# Stitches, odd cycles and native conflicts in two-mask decomposition

I want a criterion that decides, before any mask is assigned, whether stitches can make a layout printable with two masks. The answer is a parity condition on a graph whose vertices are line segments. I first fix what a stitch is and where it may sit, because both directions of the proof depend on it.

## Premises and conventions

**P1, features.** The layout is a finite set of disjoint closed rectangles with parallel or perpendicular sides. I call them features. On a feature $f$ of length $L_f$, the coordinate $x\in[0,L_f]$ runs along the length. A cut at $x$ is perpendicular to the length and crosses the full width.

**P2, spacing.** Two pieces on the same mask that are not joined on that mask must be at least $s$ apart, in Euclidean distance. Pieces on different masks have no spacing rule between them. No other mask rule is imposed.

**P3, stitches.** A feature may be divided at finitely many stitches into runs. Each run is printed on one mask, and the mask changes at every stitch. At a stitch at $x$, both masks print the slice of the feature with coordinates in $[x-o/2,\;x+o/2]$, where $o>0$ is the overlap length.

**P4, legal positions.** A position $x$ on $f$ is legal if its slice fits in the feature, $o/2\le x\le L_f-o/2$, and if the slice is at least $s$ away from every other feature. Stitches may be placed at legal positions alone.

**P5, room.** The legal positions of a feature form finitely many disjoint closed intervals $K_1<K_2<\dots<K_m$, as I show below. I assume that one can choose $x_k\in K_k$ with
$$x_{k+1}-x_k\ \ge\ s+o\qquad(1\le k<m).$$
For $m\le 1$ this demands nothing.

P5 can be checked from left to right. I put $x_1=\min K_1$ and $x_{k+1}=\max(\min K_{k+1},\,x_k+s+o)$. By induction, each $x_k$ is the smallest value that any admissible choice can have. A choice therefore exists if and only if this procedure never passes the right end of an interval.

## The legal positions form finitely many intervals

For two different features $f$ and $g$, let $J_{fg}$ be the set of coordinates $u$ on $f$ at which some point of $f$ is closer than $s$ to $g$.

The points of the plane closer than $s$ to the convex set $g$ form a convex open set. Its intersection with the rectangle $f$ is convex and open relative to $f$. Projecting onto the length coordinate preserves both properties, so $J_{fg}$ is an interval, possibly empty, that is open relative to $[0,L_f]$.

A position $x$ with $o/2\le x\le L_f-o/2$ is illegal exactly when $[x-o/2,x+o/2]$ meets some $J_{fg}$. For one $g$, these $x$ form the interval $J_{fg}$ widened by $o/2$ on each side and restricted to $[o/2,L_f-o/2]$, and it is open relative to that range. Removing finitely many such intervals from a closed interval leaves finitely many disjoint closed intervals. These are the $K_k$. A single point counts as an interval, and $m=0$ is allowed.

## The segment graph

Cutting at every point of an interval $K_k$ would give a continuum of pieces. One cut per interval carries the same information, as the next step shows. I cut $f$ at the points $x_1,\dots,x_m$ of P5 and obtain segments $S_0,\dots,S_m$, where $S_j$ has coordinates in $[x_j,x_{j+1}]$, with $x_0=0$ and $x_{m+1}=L_f$. A feature with no legal position stays one segment.

The **segment graph** has all segments of all features as vertices. Two segments of different features are joined by a conflict edge if their distance is less than $s$. Segments of the same feature are never joined by an edge, so the graph has no loops.

**Lemma 1.** Let $G_j$ be the stretch of $f$ strictly between $K_j$ and $K_{j+1}$. For $j=0$ it starts at the left end of the feature, and for $j=m$ it ends at the right end, with those ends included. Every point of $S_j$ that is closer than $s$ to another feature lies in $G_j$.

*Proof.* Let $u$ be the coordinate of such a point. It lies in some $J_{fg}$. If $u$ were a legal position, its own slice would contain this point and would be closer than $s$ to $g$, against P4. So $u$ lies in none of the $K_k$. For $j\ge1$, $u\ge x_j$ with $x_j\in K_j$ and $u\notin K_j$ gives $u>\max K_j$. For $j<m$, the same argument on the right gives $u<\min K_{j+1}$. $\square$

Two consequences follow.

- Moving a cut inside its interval $K_k$ changes no conflict edge, because every conflict edge is realised by points of the stretches $G_j$, and these do not depend on the choice of cuts.
- A further cut inside the same $K_k$ would split off a piece that lies wholly in $K_k$. That piece has no conflict edge and cannot take part in a cycle.

So the graph with one cut per interval represents all legal positions.

## The theorem

**Theorem.** Under P1 to P5, the layout can be printed with two masks, using stitches at legal positions where needed, if and only if its segment graph has no odd cycle.

### A decomposition excludes odd cycles

Suppose a valid decomposition is given. Its stitches may sit at any legal positions, not necessarily at my $x_k$.

1. The stretch $G_j$ contains no legal position, hence no stitch. It therefore lies in a single run and is printed in full on that run's mask. I give the segment $S_j$ the colour of this mask. If $G_j$ is touched by the overlap slice of a stitch outside it, a part of it is printed on the other mask as well. This does not alter the colour I assign.

2. Let $S$ and $T$ be joined by a conflict edge. There are points $p\in S$ and $q\in T$ with $|p-q|<s$. Each is closer than $s$ to a feature other than its own. By Lemma 1, both lie in the stretches that fixed the colours of their segments.

3. If $S$ and $T$ had the same colour, $p$ and $q$ would be printed on the same mask. They belong to disjoint features, so the pieces that contain them are not joined. Their distance below $s$ would violate P2. Hence $S$ and $T$ have different colours.

The colour thus changes along every edge. Going once around a cycle returns to the starting colour, which takes an even number of changes. Every cycle is even. P5 was not needed in this direction.

### Absence of odd cycles gives a colouring

**Lemma 2.** In a graph without loops, a closed walk of odd length implies an odd cycle.

*Proof.* If a vertex is repeated before the walk closes, the walk splits there into two shorter closed walks. Their lengths add to an odd number, so one of them is odd. I keep that one and repeat. The process stops at an odd closed walk without repeated vertices. Its length is not 1, since there are no loops, so it is at least 3 and the walk is a cycle. $\square$

Now let the segment graph have no odd cycle. In each connected component I choose a root $r$ and let $d(v)$ be the number of edges on a shortest path from $r$ to $v$. A segment gets colour 1 if $d(v)$ is even and colour 2 if it is odd.

Suppose an edge joined $u$ and $v$ of equal colour. The walk from $r$ to $u$, across the edge to $v$ and back to $r$ would have length $d(u)+1+d(v)$. This is odd because $d(u)$ and $d(v)$ have the same parity. Lemma 2 would give an odd cycle, against the hypothesis. So the ends of every edge have different colours.

### The colouring gives printable masks

I print each segment on the mask of its colour. Wherever two neighbouring segments of one feature differ in colour, I put a stitch at the cut $x_k$ between them and add its slice to both masks. Where they agree, the cut is not used and the feature continues unbroken. Every point of every feature is printed. It remains to check P2.

**Different features.** Take points $p$ of $f$ and $q$ of $g$ on the same mask.

- If either point lies in the slice of a used stitch, P4 gives $|p-q|\ge s$, since that slice keeps this distance from the whole of the other feature.
- Otherwise both points lie in segments of the same colour. These segments have no edge between them, so again $|p-q|\ge s$.

**The same feature.** Two pieces of $f$ on one mask that are not joined are separated by at least one complete interior segment of the other colour. By P5 its length is at least $s+o$. The slices at the two ends of the separating run each shorten the gap by $o/2$. The remaining gap is at least
$$(s+o)-2\cdot\frac{o}{2}=s .$$

Both cases satisfy P2, and the theorem is proved. $\blacksquare$

The last step shows what P5 does. If three neighbouring segments have colours 1, 2, 1 and the middle one has length $x_2-x_1<s+o$, the two pieces on mask 1 have a gap $x_2-x_1-o<s$. If that gap is positive, they are separate pieces in violation of P2, although no conflict edge records it.

**Corollary.** An odd cycle in the segment graph is a native conflict: no set of stitches at legal positions removes it. An odd cycle in the graph of whole features is not necessarily native, because cutting a feature can open the cycle.

## Counting the colourings

A formula that counts valid colourings lets me check a small graph directly. I give each vertex $v$ a value $\sigma_v=\pm1$ for its mask. The factor $(1-\sigma_u\sigma_v)/2$ is 1 for different masks and 0 for equal ones. The number of valid colourings is therefore
$$N=\sum_{\{\sigma_v=\pm1\}}\ \prod_{\text{edges }uv}\frac{1-\sigma_u\sigma_v}{2}.$$
By the colouring argument above, $N>0$ if and only if the graph has no odd cycle.

## A long line facing two conflicting lines

Let a long metal line $A$ run along the $x$ axis with its upper edge at $y=0$. Lines $B$ and $C$ have equal width and lie in one row above it, with their lower edges at $y=g$. I now use the common coordinate $x$, with its origin at the right tip of $B$:

- $B$ occupies $-\ell\le x\le0$.
- $C$ occupies $t\le x\le t+\ell$.
- $A$ occupies $-\ell\le x\le t+\ell$.

I take $g<s$ and $t<s$. Then $A$ conflicts with both $B$ and $C$, and $B$ conflicts with $C$ across the tip gap $t$. The graph of whole features is a triangle, for which $N=0$. Without a stitch, two masks do not suffice.

**Legal positions.** For $x>0$, the point of $B$ nearest to the upper edge of $A$ is the corner $(0,g)$. The distance is $\sqrt{x^2+g^2}$, which is less than $s$ exactly for $x<q$, where
$$q=\sqrt{s^2-g^2}.$$
Thus $B$ blocks the coordinates $x<q$ of $A$, and by symmetry $C$ blocks $x>t-q$. The slice must avoid both ranges, so the legal stitch positions on $A$ are
$$q+\frac o2\ \le\ x\ \le\ t-q-\frac o2 .$$
This interval has length
$$W=t-2q-o .$$
It is nonempty if and only if $W\ge0$. With $t>o$, this is equivalent to
$$g\ \ge\ g^*=\sqrt{s^2-\frac{(t-o)^2}{4}} .$$
Every point of the lower edges of $B$ and $C$ is at distance $g<s$ from $A$. Every slice of $B$ or $C$ contains such points, so neither line has a legal position.

**Graph after cutting.** For $W\ge0$ I cut $A$ once, into a left segment $A_1$ and a right segment $A_2$. The cut lies outside both blocked ranges, so $A_1$ conflicts with $B$ but not with $C$, and $A_2$ conflicts with $C$ but not with $B$. The segment graph is the path
$$A_1 - B - C - A_2 .$$
It has no cycle, and the formula gives $N=2$. The two colourings differ by exchanging the masks. In both, $A_1$ and $A_2$ have different colours, so the stitch is used in each. For $g<g^*$ there is no legal cut, the triangle remains, and the conflict is native.

**Numbers.** I choose a layout with $s=$ 64 nm, $g=$ 60 nm, $t=$ 62 nm, $o=$ 8 nm and $\ell=$ 300 nm. The reach of the blocked range beyond each tip is $q=$ 22.3 nm. The legal stitch positions run from $x=$ 26.3 nm to $x=$ 35.7 nm, an interval of length $W=$ 9.46 nm. The threshold is $g^*=$ 58.0 nm, which is below the chosen $g$. The layout therefore has no native conflict.

The plot below shows the two limits of the legal stitch positions on $A$ as the gap $g$ varies, with $s=$ 64 nm, $t=$ 62 nm and $o=$ 8 nm held fixed. The limits meet at $g^*$, and for larger $g$ the legal positions fill the widening range between them. For smaller $g$ the left limit lies above the right one, so no legal position exists.

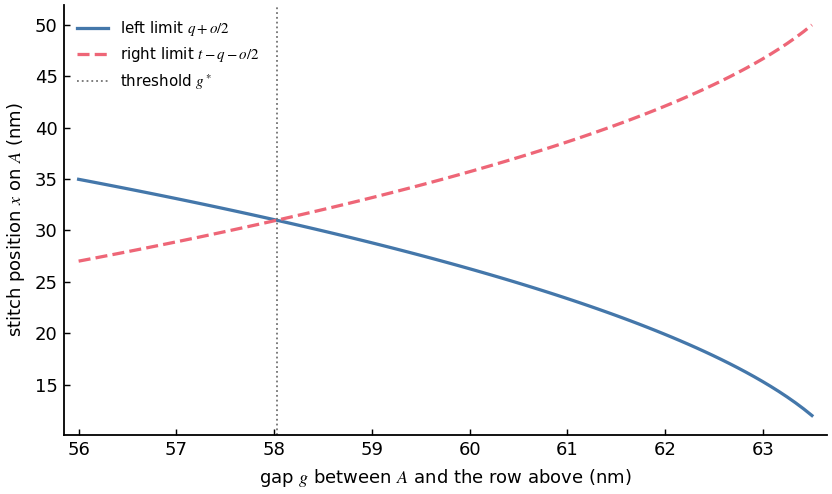

I put the stitch at the midpoint $x_1=t/2=$ 31 nm and assign the masks as follows:

| Mask | Printed pieces |
|---|---|
| 1 | $B$, and $A_2$ with its overlap slice |
| 2 | $C$, and $A_1$ with its overlap slice |

The slice brings the piece of $A$ on mask 1 to $x_1-o/2$. Its distance from $B$ is
$$d=\sqrt{\left(\frac{t-o}{2}\right)^2+g^2},$$
and by symmetry the distance on mask 2 is the same. The value is $d=$ 65.8 nm, above the required 64 nm. One stitch in the long line makes this layout printable with two masks.